The authors shift the origin of their k-mesh, see that the polarization hardly changes, and conclude that it is converged. The figure does not support that step. It shows that an offset scan tests only one of the method's two errors.

The method places $N$ equally spaced points across the Brillouin zone, a distance $b$ apart, and adds up the phases of the overlaps between neighbouring states. The offset $k_0$ slides all the points together, while $N$ sets how far each overlap must reach. The figure tests this on a tight-binding model of a polar chain with two sites per cell, where the exact polarization is known. Each black contour joins points of equal $N^2\,\delta P$, with $\delta P$ the error in the polarization.

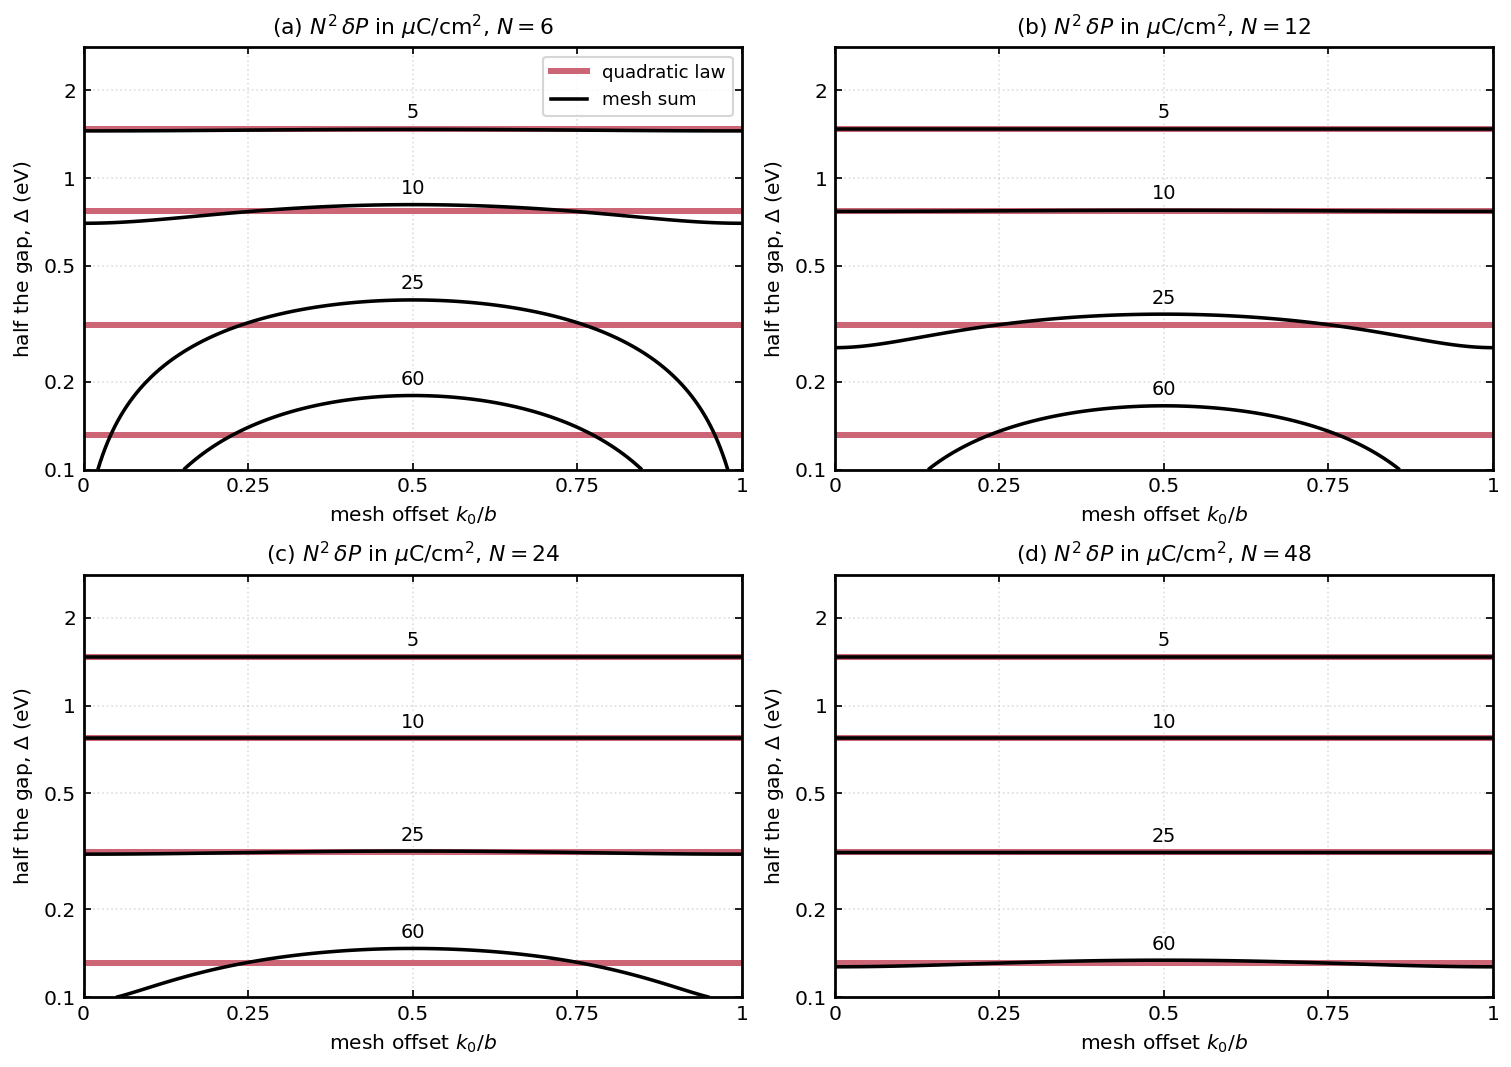

Follow the second contour from the top in panel (b). It is practically level, so at that gap an offset scan would find nothing wrong. Yet a level contour means a constant error, not a vanishing one. Divide the contour's label by $12^2$: every offset gives a polarization wrong by about 0.07 μC/cm². The same contour in panel (c), divided by $24^2$, gives about 0.017.

This comparison also rules out a natural repair, averaging over offsets. Two 12-point meshes shifted by half a step contain exactly the k-points of one 24-point mesh. Their average nevertheless keeps the error of panel (b), four times that of panel (c), because its overlaps still span the longer step. What matters is which states are linked, not only how many are computed.

The offset scan does detect the other error, which comes from sampling the zone at too few points. This error dies out exponentially with $N$, but more slowly when the gap is small. It bends the lowest contour in panel (b), and you can follow its retreat through (c) and (d).

To claim convergence, the authors need a second value of $N$. Where the quadratic law holds, doubling $N$ leaves a quarter of the error, so

$$P_N-P_{2N}\approx\tfrac34\,\delta P_N .$$

Four thirds of the observed change is then the error of the coarser mesh, obtained without knowing the exact answer. For the contour followed above, the change from $N=12$ to $N=24$ would be about 0.052 μC/cm², which returns the 0.07.

The offset scan should stay, as a check that this estimate may be used: the polarization should be insensitive to the offset on both meshes, to well within the difference $P_N-P_{2N}$. For a gap like that of the lowest contour, the pair 12 and 24 fails this check. I ask the authors to report both tests, for the smallest gap they treat.